Polariton dispersion of the Hopfield model with the diamagnetic term

The Hopfield model couples one wave of the electromagnetic field to one wave of electric polarisation in a solid. Each wave is a harmonic oscillator, and the Hamiltonian is

H/ħ = ω_c a†a + ω₀ b†b + g(a + a†)(b + b†) + D(a + a†)².   (1)

Here a† creates a photon of angular frequency ω_c, and b† creates a quantum of the polarisation wave, of angular frequency ω₀. The operators obey [a, a†] = [b, b†] = 1, and those of the field commute with those of the matter. The rate g is the coupling, and the term in D is the diamagnetic term. The normal modes of (1) are the polaritons.

We use SI units, take ω_c and ω₀ positive and g and D non-negative, and quote numerical frequencies as energies ħω in eV. The model has no losses. All four products in the coupling term are kept, including ab and a†b†, so no step requires g to be small.

Problem 1. Where g and D come from

A volume V holds N identical oscillators of charge −Q and mass M on a cubic lattice of period d, in a background of constant relative permittivity ε_b. Without the oscillators, light of wave number k has the frequency ω_c = ck/√ε_b. Take long waves, kd ≪ 1, and the Coulomb gauge, in which the vector potential is transverse and the electrostatic forces belong to the matter. Let ω₀ be the frequency of a transverse displacement wave with those forces included, and take it to be independent of k.

The vector potential of a standing light wave at site j is

A_j = A₀ φ_j (a + a†),   A₀² = ħ/(2ε₀ε_b ω_c V),

where the wave pattern φ has a mean square of 1, both over the volume and over the sites. Find g and D.

Solution. Oscillator j has the displacement u_j along the vector potential, the canonical momentum p_j and the kinetic energy (p_j + QA_j)²/(2M). The cross term contains the sum of φ_j p_j, so displacement patterns orthogonal to φ do not couple to this light wave. For the pattern that does, write u_j = uφ_j/√N and p_j = pφ_j/√N, with [u, p] = iħ. The sum over sites gives the energy

p²/(2M) + Mω₀²u²/2 + (Q√N A₀/M) p (a + a†) + (NQ²A₀²/(2M))(a + a†)².

Define b through

p = √(Mħω₀/2) (b + b†),   u = i√(ħ/(2Mω₀)) (b − b†).

The first two terms become ħω₀b†b plus a constant. Adding the photon energy ħω_c a†a gives (1), with

g² = Ω²ω₀/(4ω_c),   D = Ω²/(4ω_c),   Ω² = NQ²/(VMε₀ε_b).   (2)

The frequency Ω depends on the medium and not on the light wave. Two relations follow from (2). First, g and D come from the same squared bracket and are tied together:

D = g²/ω₀.   (3)

Second, the coupling changes when ω_c is scanned in a given medium:

g = g_res √(ω₀/ω_c),   g_res = Ω/2.   (4)

Here g_res is the coupling at resonance, ω_c = ω₀. We call η = g_res/ω₀ the reduced coupling.

Problem 2. The dispersion relation

Treat g and D as independent for now. Find the normal-mode frequencies of (1).

Solution. Introduce the Hermitian operators

x = (a + a†)/√2,   p_x = i(a† − a)/√2,
y = (b + b†)/√2,   p_y = i(b† − b)/√2,

which obey [x, p_x] = [y, p_y] = i. Apart from a constant,

H/ħ = ω_c(x² + p_x²)/2 + ω₀(y² + p_y²)/2 + 2gxy + 2Dx².   (5)

Rescale the coordinates to ξ₁ = x/√ω_c and ξ₂ = y/√ω₀, and the momenta to π₁ = √ω_c p_x and π₂ = √ω₀ p_y. The commutators are unchanged, and both oscillators now have unit mass:

H/ħ = (π₁² + π₂²)/2 + (K₁₁ξ₁² + 2K₁₂ξ₁ξ₂ + K₂₂ξ₂²)/2,

K₁₁ = ω_c² + 4Dω_c,   K₂₂ = ω₀²,   K₁₂ = 2g√(ω_c ω₀).

The Heisenberg equations for the vector ξ = (ξ₁, ξ₂) are d²ξ/dt² = −Kξ. The matrix K is real and symmetric, so a rotation of the two coordinates diagonalises it. The same rotation of the momenta leaves π₁² + π₂² unchanged. The system therefore separates into two independent oscillators, whose squared frequencies are the eigenvalues of K. The characteristic equation (ω² − K₁₁)(ω² − K₂₂) = K₁₂² reads

(ω² − ω_c² − 4Dω_c)(ω² − ω₀²) = 4g²ω_c ω₀.   (6)

This is the polariton dispersion relation. Its roots are

ω±² = ½ [K₁₁ + K₂₂ ± √((K₁₁ − K₂₂)² + 16g²ω_c ω₀)].   (7)

We call ω₊ the upper and ω₋ the lower polariton. When both squares are positive, the energy levels lie at ħ(n₊ω₊ + n₋ω₋) above the ground state, with n₊, n₋ = 0, 1, 2, …

Problem 3. Stability

Call the system stable when both eigenvalues of K are positive. A negative eigenvalue turns one potential upside down: the energy then has no lower bound, and a displacement grows exponentially. (a) Find the condition for stability. (b) Apply it with D = g²/ω₀. (c) Find what happens when a fraction λ of this D is kept, with 0 ≤ λ ≤ 1.

Solution. (a) The sum of the eigenvalues is the trace of K, and their product is its determinant:

ω₊² + ω₋² = ω_c² + 4Dω_c + ω₀²,   (8)

ω₊²ω₋² = ω_c ω₀ [ω_c ω₀ + 4(Dω₀ − g²)].   (9)

The sum is positive, so the system is stable when the product is positive, that is, when

4g² < ω₀(ω_c + 4D).

(b) With D = g²/ω₀ the round bracket in (9) vanishes. The product of the squares is ω_c²ω₀², which is positive. The system is stable for every g and every ω_c, and

ω₊ω₋ = ω_c ω₀.   (10)

The coupling thus raises one frequency by the same factor by which it lowers the other. The stability can also be read from (5), whose coordinate terms combine into

ω_c x²/2 + (ω₀/2)(y + 2gx/ω₀)².

The diamagnetic term completes the square, and the Hamiltonian is a sum of squares with positive coefficients.

(c) Put D = λg²/ω₀ into (9), and take g from (2):

ω₊²ω₋² = ω₀² [ω_c² − (1 − λ)Ω²].   (11)

For any λ below 1, the waves with ω_c < Ω√(1 − λ) are unstable. Stability at all long wavelengths therefore needs the full diamagnetic term. At resonance, (11) is positive for λ > 1 − 1/(4η²). With the term dropped altogether, λ = 0, the resonant system is stable for η < 1/2 and unstable for η > 1/2.

Problem 4. The two branches and their splitting

From here on, use the values of g and D in (2). Write ω₊ and ω₋ without nested square roots, and find their smallest separation at equal ω_c.

Solution. By (2), 4Dω_c = Ω², so (8) becomes ω₊² + ω₋² = ω_c² + ω₀² + Ω². Adding and subtracting twice the product (10) gives

(ω₊ + ω₋)² = (ω_c + ω₀)² + Ω²,
(ω₊ − ω₋)² = (ω_c − ω₀)² + Ω².

Take the positive roots and form half their sum and half their difference:

ω± = ½ [√((ω_c + ω₀)² + Ω²) ± √((ω_c − ω₀)² + Ω²)].   (12)

The separation ω₊ − ω₋ is smallest at ω_c = ω₀, where it equals Ω = 2g_res. At this point

ω± = √(ω₀² + g_res²) ± g_res.   (13)

The resonant splitting is thus 2g_res at every coupling strength. The centre of the pair lies at √(ω₀² + g_res²), above ω₀. Since this square root exceeds g_res, the lower polariton keeps a positive frequency even when g_res is larger than ω₀.

Problem 5. The polariton gap

Scan ω_c from zero to infinity by changing the wave number, with ω₀ and Ω fixed. The limit ω_c → ∞ is an extrapolation of the long-wave model beyond kd ≪ 1, with ω₀ held independent of k. Which frequencies do the two branches cover in this scan? Express the result through a permittivity as well.

Solution. With (2), the dispersion relation (6) becomes

(ω² − ω_c² − Ω²)(ω² − ω₀²) = Ω²ω₀².

Moving the term Ω²(ω² − ω₀²) to the right gives (ω² − ω_c²)(ω² − ω₀²) = Ω²ω². This is linear in ω_c², with the solution

ω_c² = ω² (ω_L² − ω²)/(ω₀² − ω²),   (14)

ω_L = √(ω₀² + Ω²) = √(ω₀² + 4g_res²).   (15)

The derivative of (14) with respect to ω² is 1 + Ω²ω₀²/(ω₀² − ω²)², which is positive. Both branches therefore rise steadily with ω_c. The sign of (14) divides the frequency axis into three ranges.

For 0 < ω < ω₀, the right side runs from 0 to infinity. This is the lower branch, which starts at zero frequency and has ω₀ as its asymptote.

For ω₀ < ω < ω_L, the right side is negative. Equation (14) gives no real ω_c at these frequencies.

For ω > ω_L, the right side again runs from 0 to infinity. This is the upper branch, which starts at ω_L.

The polariton gap of the long-wave model therefore extends from ω₀ to √(ω₀² + 4g_res²). Its edges belong to opposite ends of the scan, so its width ω_L − ω₀ is a different quantity from the resonant splitting 2g_res.

The gap rests on the scaling (4). If g were held fixed during the scan, with D = g²/ω₀, then Ω² in (12) would be replaced by 4g²ω_c/ω₀. The upper branch would start at ω₀, the lower branch would still tend to ω₀, and no gap would remain.

Define the relative permittivity of the medium by c²k² = ε(ω)ω². Since c²k² = ε_b ω_c², equation (14) gives

ε(ω) = ε_b [1 + Ω²/(ω₀² − ω²)].   (16)

The gap is the range in which ε is negative, between its pole at ω₀ and its zero at ω_L. At zero frequency,

ε(0)/ε_b = ω_L²/ω₀² = 1 + 4η².   (17)

The reduced coupling can thus be found from the ratio of the gap edges or from the static permittivity.

Problem 6. A crystal of metal nanoparticles

Identical metal particles of cubic symmetry, such as spheres or cubes aligned with the crystal axes, sit on a cubic lattice and fill a fraction f of the volume. The metal contains free electrons of density n_e, charge −e and mass m, with the plasma frequency ω_p given by ω_p² = n_e e²/(ε₀m).

Take the following premises. The background permittivity ε_b is the same inside and between the particles. The electron cloud of each particle shifts rigidly by a small distance s against the fixed ions, and no electrons pass between particles. Fields that vary on the scale of the lattice are electrostatic. The resulting charge oscillation is the plasmon of the model. Find Ω, ω₀ and η.

Solution. A particle of volume v has Q = n_e e v and M = n_e m v, and Nv/V = f. Equation (2) gives

Ω² = f ω_p²/ε_b.   (18)

The frequency ω₀ follows from the electrostatic energy. Let χ(r) be 1 in the metal and 0 elsewhere. A shift along the unit vector n produces the polarisation P = −n_e e s χ(r) n.

Expand χ in a Fourier series over the reciprocal lattice vectors G, with coefficients χ_G. The coefficient at G = 0 is the mean of χ, which is f. By Parseval's theorem, the sum of all |χ_G|² is the mean of χ², which is also f. The terms with G ≠ 0 therefore add up to f(1 − f).

By Gauss's law, a Fourier component of P produces a field through its part P∥ along its own wave vector. That field is −P∥/(ε₀ε_b), and it stores the mean energy density |P∥|²/(2ε₀ε_b). If s varies from particle to particle as a wave with wave vector k, the components have the wave vectors k + G.

For G ≠ 0 and kd ≪ 1, these point along G. Cubic symmetry makes the three axes equivalent, so the squared cosine between G and n averages to 1/3 over each set of equivalent vectors. The component with G = 0 points along k, at an angle θ to n. With s² now standing for the mean square shift, the energy density is

W = (n_e e s)² [f(1 − f)/3 + f² cos²θ]/(2ε₀ε_b).

The moving mass per unit volume is f n_e m for every direction of the shift. As a quadratic form in the shift, W has its principal axes along k and perpendicular to k, so the normal modes are longitudinal or transverse. For these modes, setting W = f n_e m ω²s²/2 gives the frequency under electrostatic forces:

ω² = (ω_p²/ε_b) [(1 − f)/3 + f cos²θ],   with cos²θ = 0 or 1.

A transverse wave has cos θ = 0, so

ω₀² = (1 − f) ω_p²/(3ε_b).   (19)

A longitudinal wave has cos²θ = 1 and ω² = ω₀² + Ω². The upper gap edge ω_L is therefore the frequency of the longitudinal plasmon. Dividing (18) by four times (19) gives

η = ½ √(3f/(1 − f)).   (20)

Both ω_p and ε_b cancel. Denser packing raises Ω and lowers ω₀, and both changes increase η.

Problem 7. A model gold crystal with η near 1.8

Describe a crystal of Au nanoparticles by the model of Problem 6, with an assumed plasma energy ħω_p = 9 eV and an assumed background permittivity ε_b = 4. All numbers that follow are results of this model, not measured properties of gold.

(a) What fill fraction gives η = 1.8? Do touching spheres on a face-centred cubic lattice reach it? (b) Take instead a simple cubic lattice of cubes, with an assumed edge of 14 nm and an assumed spacer of 1 nm between neighbouring faces. Find ħω₀, ħg_res and η.

Solution. (a) Solving (20) for the fill fraction gives

f = 4η²/(3 + 4η²) = 0.812.

Touching spheres on a face-centred cubic lattice fill f = π/(3√2) = 0.740. With rigidly shifting electron clouds they give η = 1.46, which falls short of the target.

(b) The period is d = 15 nm. The fill fraction is the cube of the ratio of edge to period, f = 0.813. Equations (18) to (20) give

ħω₀ = 1.12 eV,   ħΩ = 4.06 eV,   ħg_res = 2.03 eV,   η = 1.81.

At resonance the coupling exceeds both uncoupled frequencies. The spacer controls its reduced value: doubling the spacer at the same cube edge lowers η to 1.23.

Problem 8. The plasmon polaritons of the model gold crystal

For the cubes with the 1 nm spacer, find (a) the polariton energies at resonance, (b) the behaviour at resonance without the diamagnetic term, and (c) the dispersion and the gap.

Solution. (a) By (3), the diamagnetic coefficient at resonance is ħD = 3.66 eV. Equation (13) gives

ħω₊ = 4.35 eV,   ħω₋ = 0.290 eV.

The splitting is 2ħg_res = 4.06 eV. The geometric mean of the two energies is 1.12 eV, equal to ħω₀ as (10) requires.

(b) With D = 0 and ω_c = ω₀, equation (7) reduces to ω±² = ω₀²(1 ± 2η). The lower root is negative, with ω₋²/ω₀² = −2.61. A displacement would grow as exp(t/τ), with

τ = 1/(ω₀√(2η − 1)) = 0.363 fs.

By (11), the resonant mode is stable when the fraction λ of the diamagnetic term exceeds 0.923. The value λ = 1 derived in Problem 1 meets this condition.

(c) At resonance kd = √ε_b ω₀d/c = 0.171, so the premise kd ≪ 1 reads ω_c/ω₀ ≪ 5.9. Equations (2) and (12) give the following energies, all in eV.

ω_c/ω₀ | ħg | ħD | ħω₋ | ħω₊
1/4 | 4.06 | 14.7 | 0.0748 | 4.22
1/2 | 2.87 | 7.33 | 0.149 | 4.24
1 | 2.03 | 3.66 | 0.290 | 4.35
2 | 1.43 | 1.83 | 0.532 | 4.74

By (17), the static permittivity is ε(0) = 56.2. The lower branch therefore starts as light in a medium of refractive index √ε(0) = 7.50. Its asymptote ω₀, the lower gap edge, is an extrapolation beyond kd ≪ 1, with ω₀ held independent of k. The upper branch starts at ω_L, which is 3.75 times ω₀.

Compared with the uncoupled light, which rises in a straight line through all energies, the two branches (12) leave the range between ω₀ and ω_L empty. The plot shows them against ω_c/ω₀ at fixed ħω₀ = 1.12 eV and ħΩ = 4.06 eV: the upper branch rises from ħω_L = 4.21 eV, while the lower branch bends towards ħω₀ from below. Towards the right edge, where kd reaches 0.68, the curves are an extrapolation of the long-wave model.

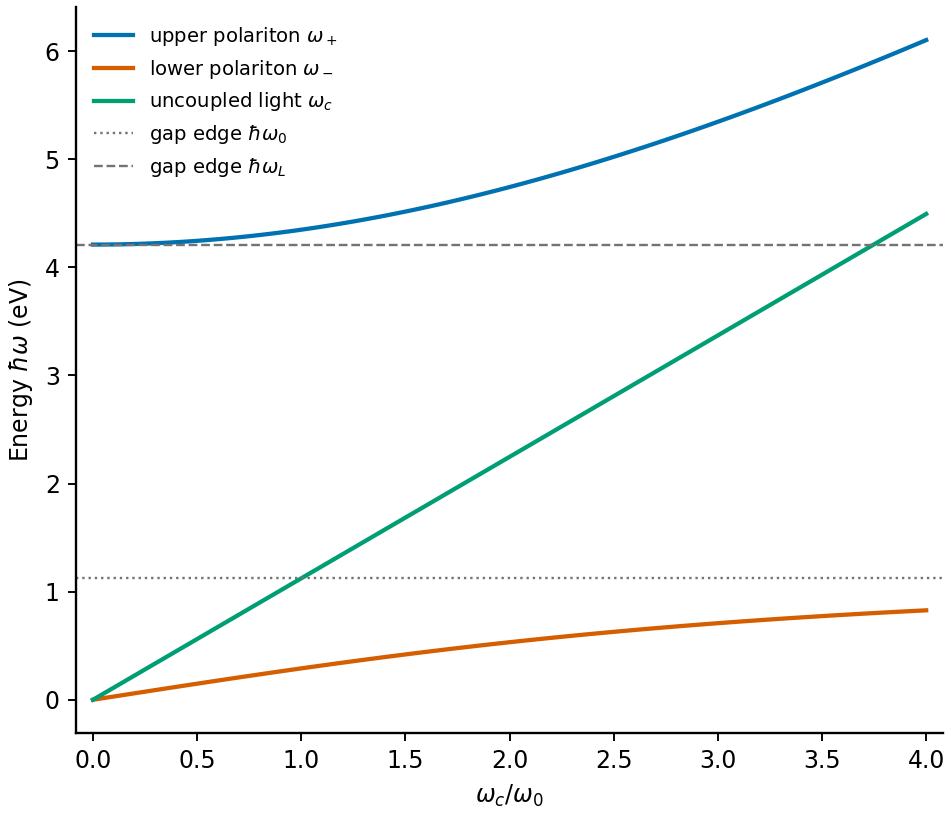

The model crystal with η = 1.81 is stable at all long wavelengths, and its long-wave permittivity (16) is negative from ħω₀ = 1.12 eV to ħ√(ω₀² + 4g_res²) = 4.21 eV. This range, the polariton gap of the long-wave model, is 3.09 eV wide and covers the vacuum wavelengths from 294 nm to 1104 nm.